\section{Dominant carrier energy in multiphonon capture}

\subsection{Conventions and result}

An electron trap in a gate oxide exchanges electrons with a conduction band whose edge lies at $E_C$. Energies increase upward. The trap has one electronic state when empty and one when filled. Its lattice is described by a single dimensionless coordinate $x$, with $x=0$ at the minimum of the empty trap and $x=1$ at the minimum of the filled trap. For a band electron of energy $E$ the total energies before and after capture are
\begin{equation}
U_e(x;E)=E+E_R x^2,\qquad U_f(x)=E_T+E_R(x-1)^2 .
\label{eq:parabolas}
\end{equation}
The relaxation energy $E_R$ is common to both parabolas. The trap level $E_T$ is the difference between the relaxed energies of the filled and the empty trap. Two abbreviations are used:
\begin{equation}
\Delta=E_T-E_C,\qquad m=\Delta-E_R .
\label{eq:abbr}
\end{equation}

The electrons follow the Boltzmann distribution $f(E)=e^{-(E-E_F)/k_BT}$, with $E_F$ their Fermi level. Let $C$ be the capture rate of one empty trap. Its activation energy from $E_C$ is the energy $W$ in
\begin{equation}
C=P(T)\,e^{-(E_C-E_F)/k_BT}\,e^{-W/k_BT},
\label{eq:defW}
\end{equation}
where $P(T)$ contains powers of $T$ and bounded factors, but no further activated factor. The energies $E_R$ and $\Delta$ do not depend on temperature.

The result concerns a level more than $E_R$ above the band edge, $m>0$:
\begin{equation}
E^*=E_T-E_R,\qquad W=E_T-E_C .
\label{eq:result}
\end{equation}
Here $E^*$ is the energy at which the captured electrons are most numerous. The barrier seen from the band edge, $(E_R+\Delta)^2/(4E_R)$, is larger than $W$ and does not set the activation energy.

\subsection{First derivation: crossing barriers and the energy integral}

\paragraph{Barrier at fixed carrier energy.} Classical capture takes place where the two parabolas cross. Setting $U_e=U_f$ gives
\begin{equation}
E+E_Rx^2=E_T+E_Rx^2-2E_Rx+E_R
\quad\Longrightarrow\quad
x_\times=\frac{E_R+E_T-E}{2E_R}.
\label{eq:cross}
\end{equation}
The lattice barrier, measured from the minimum of $U_e$, is therefore
\begin{equation}
B(E)=E_Rx_\times^2=\frac{(E_R+E_T-E)^2}{4E_R}.
\label{eq:barrier}
\end{equation}
The capture rate from one occupied band state is $A\,e^{-B(E)/k_BT}$, where $A$ contains the electronic coupling.

\paragraph{Sum over carriers.} Let $g(E)$ be the density of band states and $h=gA$. Then
\begin{equation}
C=e^{-(E_C-E_F)/k_BT}\int_{E_C}^{\infty}h(E)\,e^{-\Phi(E)/k_BT}\,dE,
\qquad
\Phi(E)=E-E_C+B(E).
\label{eq:sum}
\end{equation}
The function $\Phi$ is the full energy cost, counted from the band edge. Its first part is the energy of the carrier and its second part is the lattice barrier. The derivatives are
\begin{equation}
\Phi'(E)=1-\frac{E_R+E_T-E}{2E_R},\qquad \Phi''(E)=\frac{1}{2E_R}>0 .
\label{eq:deriv}
\end{equation}
The first vanishes at $E^*=E_T-E_R$. Because $\Phi$ is convex, this point is its minimum. It lies inside the band when $m>0$. At $E^*$ the carrier contributes $\Delta-E_R$ and the lattice contributes $B(E^*)=E_R$, so that $\Phi(E^*)=\Delta$. Since $\Phi$ is quadratic, it follows that
\begin{equation}
\Phi(E)=\Delta+\frac{(E-E^*)^2}{4E_R}.
\label{eq:square}
\end{equation}

\paragraph{Integration.} Let $h$ vary slowly, so that it may be replaced by its value $h^*$ at $E^*$, and let $h^*$ depend on temperature at most through a power of $T$. With
\begin{equation}
z=\frac{m}{\sqrt{4E_Rk_BT}}
\label{eq:z}
\end{equation}
the Gaussian integral from $E-E^*=-m$ upward gives
\begin{equation}
C=h^*\sqrt{\pi E_Rk_BT}\,\bigl[1+\operatorname{erf}z\bigr]\,
e^{-(E_C-E_F)/k_BT}\,e^{-\Delta/k_BT}.
\label{eq:C1}
\end{equation}
For $m>0$ the bracket lies between 1 and 2 and holds no activated factor. Comparison with \eqref{eq:defW} yields $W=\Delta=E_T-E_C$.

\paragraph{Concentration of the captured carriers.} By \eqref{eq:square} the captured electrons have a Gaussian energy distribution about $E^*$, cut off at $E_C$. The standard deviation of the uncut Gaussian is
\begin{equation}
\sigma=\sqrt{2E_Rk_BT}.
\label{eq:sigma}
\end{equation}
For $0<\delta\le m$, the fraction captured with $|E-E^*|<\delta$ is
\begin{equation}
\eta(\delta)=\frac{2\operatorname{erf}\bigl(\delta/\sqrt{4E_Rk_BT}\bigr)}{1+\operatorname{erf}z}.
\label{eq:fraction}
\end{equation}
It tends to one when $\sigma/\delta$ tends to zero. This is the sense in which the trap captures mainly carriers near $E_T-E_R$.

\paragraph{Why the band-edge barrier fails.} Setting $E=E_C$ in \eqref{eq:square} gives
\begin{equation}
\frac{(E_R+\Delta)^2}{4E_R}-\Delta=\frac{(\Delta-E_R)^2}{4E_R}>0
\qquad(\Delta>E_R).
\label{eq:excess}
\end{equation}
An electron at the edge saves carrier energy but pays more than that in lattice energy. The geometry shows the same bound: every crossing point lies on $U_f$, whose lowest value is $E_T$, so no crossing costs less than $E_T-E_C$. The electrons at $E^*$ reach this bound, because for them $x_\times=1$, the minimum of the filled trap.

The lattice barrier of the dominant carriers thus has a ceiling. For $-E_R\le\Delta\le E_R$ the minimum of $\Phi$ over the band lies at the edge, and the barrier there rises from $0$ to $E_R$ as $\Delta$ increases. For $\Delta>E_R$ it stays at $E_R$, and a further rise of the level is paid for by the carrier energy.

\subsection{Second derivation: the fluctuating level and detailed balance}

This derivation starts from the filled trap and uses neither a crossing barrier nor a minimisation.

\paragraph{Level of the filled trap.} At fixed $x$, an electron that leaves the trap enters a band state of energy $\varepsilon(x)$, given by energy conservation, $U_f(x)=\varepsilon+E_Rx^2$:
\begin{equation}
\varepsilon(x)=E_T+E_R-2E_Rx .
\label{eq:level}
\end{equation}
The classical lattice of the filled trap has the thermal distribution
\begin{equation}
p(x)=\sqrt{\frac{E_R}{\pi k_BT}}\;e^{-E_R(x-1)^2/k_BT},
\label{eq:px}
\end{equation}
with mean $1$ and variance $k_BT/(2E_R)$. Since $\varepsilon$ is linear in $x$, it is also Gaussian. Its mean is $E_T-E_R$ and its variance is $(2E_R)^2k_BT/(2E_R)=2E_Rk_BT$, hence
\begin{equation}
\rho(E)=\frac{1}{\sqrt{4\pi E_Rk_BT}}\exp\!\left[-\frac{(E-E_T+E_R)^2}{4E_Rk_BT}\right].
\label{eq:rho}
\end{equation}

\paragraph{Emission.} When $\varepsilon(x)$ lies in the band, Fermi's golden rule at fixed $x$ gives the emission rate
\begin{equation}
\Gamma=\frac{2\pi}{\hbar}|V|^2g,
\label{eq:gamma}
\end{equation}
where $V$ is the coupling matrix element. The product $|V|^2g$ is taken as constant in energy and temperature. Boltzmann occupation, $f\ll1$, leaves the final states empty. The emission rate into the interval $dE$ is $\Gamma\rho(E)\,dE$, and the total rate is
\begin{equation}
e=\Gamma\int_{E_C}^{\infty}\rho(E)\,dE=\frac{\Gamma}{2}\bigl[1+\operatorname{erf}z\bigr].
\label{eq:emission}
\end{equation}
For $m>0$ this lies between $\Gamma/2$ and $\Gamma$. Emission has no activation energy, because the mean level of the filled trap already lies inside the band.

\paragraph{Capture.} In equilibrium the probabilities $P_f$ and $P_e$ of the filled and the empty trap obey
\begin{equation}
\frac{P_f}{P_e}=e^{-(E_T-E_F)/k_BT}.
\label{eq:occupation}
\end{equation}
The vibrational partition functions cancel because the parabolas have equal curvature. Let $c(E)\,dE$ be the capture rate of an empty trap from the interval $dE$. Detailed balance holds in each interval, $P_e\,c(E)=P_f\,\Gamma\rho(E)$, so
\begin{equation}
c(E)=\Gamma\,e^{-(E_T-E_F)/k_BT}\rho(E).
\label{eq:cE}
\end{equation}
The captured electrons have the same energy distribution as the emitted ones, with its maximum at $E^*=E_T-E_R$. Integration over the band gives
\begin{equation}
C=\frac{\Gamma}{2}\bigl[1+\operatorname{erf}z\bigr]\,
e^{-(E_C-E_F)/k_BT}\,e^{-(E_T-E_C)/k_BT},
\label{eq:C2}
\end{equation}
and again $W=E_T-E_C$. The rate $C$ depends on the band electrons and on the thermal lattice of the empty trap, but not on $P_f$ or $P_e$. Equation \eqref{eq:C2} therefore also holds when the trap occupation is out of equilibrium, provided that the electrons keep their Boltzmann distribution at the lattice temperature.

The two rates coincide when $h^*=\Gamma/\sqrt{4\pi E_Rk_BT}$, which satisfies the power-law premise of the first derivation.

\subsection{What each route assumes}

Both routes assume equal parabolas in one coordinate, a classical lattice in thermal equilibrium, Boltzmann electrons at the lattice temperature, and a band that extends far enough above $E^*$ for the upper limit of integration to be set to infinity.

\begin{itemize}
\item The first route assumes that each band state supplies a rate $A\,e^{-B(E)/k_BT}$ through the crossing point. Its prefactor $h$ must vary slowly over the energies that contribute to the integral, and $h^*$ may contain a power of $T$. It needs neither the golden rule nor a value for the trap occupation.
\item The second route assumes weak coupling, so that the golden rule applies at fixed $x$, and a coupling $V$ independent of $x$. The lattice must restore its thermal distribution in a time short compared with $1/\Gamma$. The route also needs detailed balance and one electronic state per charge state. It needs no rate law for barrier crossing.
\end{itemize}

\subsection{A model trap in Al$_2$O$_3$ on InGaAs}

Consider a model electron trap in an Al$_2$O$_3$ gate oxide on an InGaAs channel, with an assumed relaxation energy $E_R=$ 0.4~eV and an assumed level $\Delta=$ 0.7~eV above the InGaAs band edge. The temperature is 300~K. Since $\Delta>E_R$, the result \eqref{eq:result} applies. Equations \eqref{eq:barrier} and \eqref{eq:sum} give the following costs for three carrier energies.

\begin{center}
\begin{tabular}{lccc}
\hline
Carrier energy $E$ & $E-E_C$ (eV) & $B(E)$ (eV) & $\Phi(E)$ (eV)\\
\hline
$E_C$ & 0 & 0.756 & 0.756\\
$E_T-E_R$ & 0.300 & 0.400 & 0.700\\
$E_T$ & 0.700 & 0.100 & 0.800\\
\hline
\end{tabular}
\end{center}

The dominant carriers lie 0.300~eV above the band edge, and the activation energy is 0.700~eV. The capture spectrum at its maximum exceeds its value at the band edge by a factor of 8.81. Its standard deviation before the cut-off is $\sigma=$ 0.144~eV, and a fraction 0.972 of the captures takes place within $2\sigma$ of $E^*$.

The plot below shows the total cost $\Phi(E)$ and its two parts, the carrier energy and the lattice barrier, for the model trap with $E_R=$ 0.4~eV and $\Delta=$ 0.7~eV. From the band edge up to $E^*$ the lattice barrier falls faster than the carrier energy rises, and beyond $E^*$ it falls more slowly. The total cost therefore has its minimum at $E^*$, where it touches the line $W=E_T-E_C$.

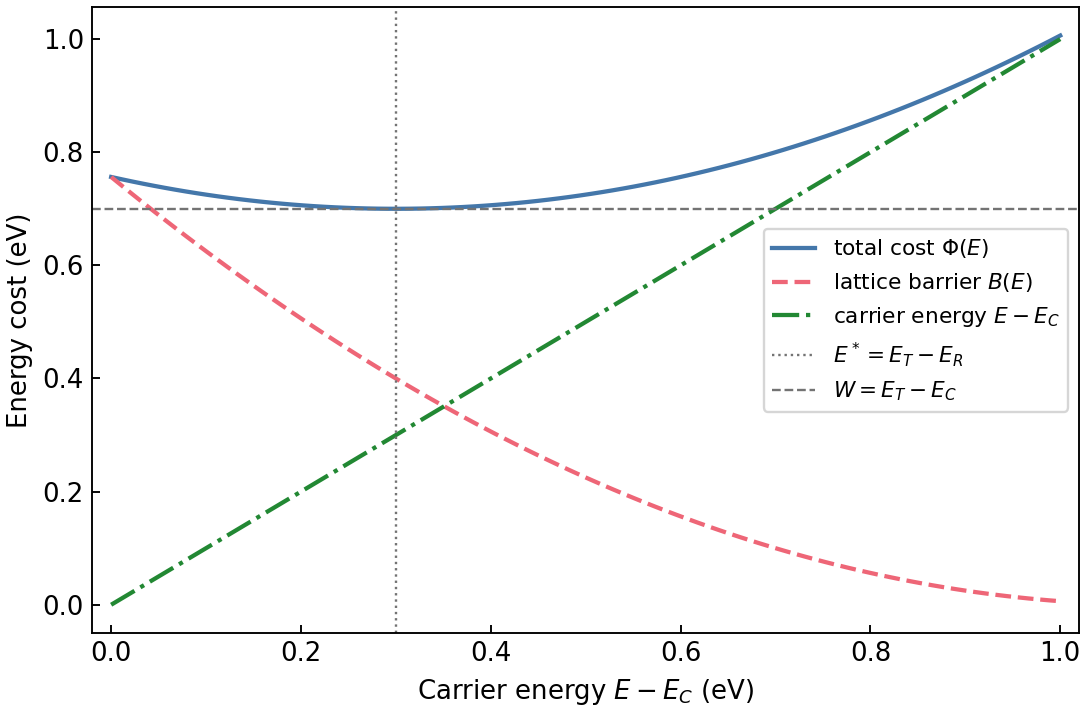

The cut-off at $E_C$ shifts the local Arrhenius slope slightly. With the constant $\Gamma$ of the second derivation, differentiation of \eqref{eq:C2} gives
\begin{equation}
-\frac{d}{d(1/k_BT)}\ln\!\left[\frac{C}{\Gamma}\,e^{(E_C-E_F)/k_BT}\right]
=\Delta-k_BT\,\frac{z\,e^{-z^2}}{\sqrt{\pi}\,[1+\operatorname{erf}z]} .
\label{eq:slope}
\end{equation}
For the model trap the slope is 0.6988~eV, which is 1.24~meV below $\Delta$.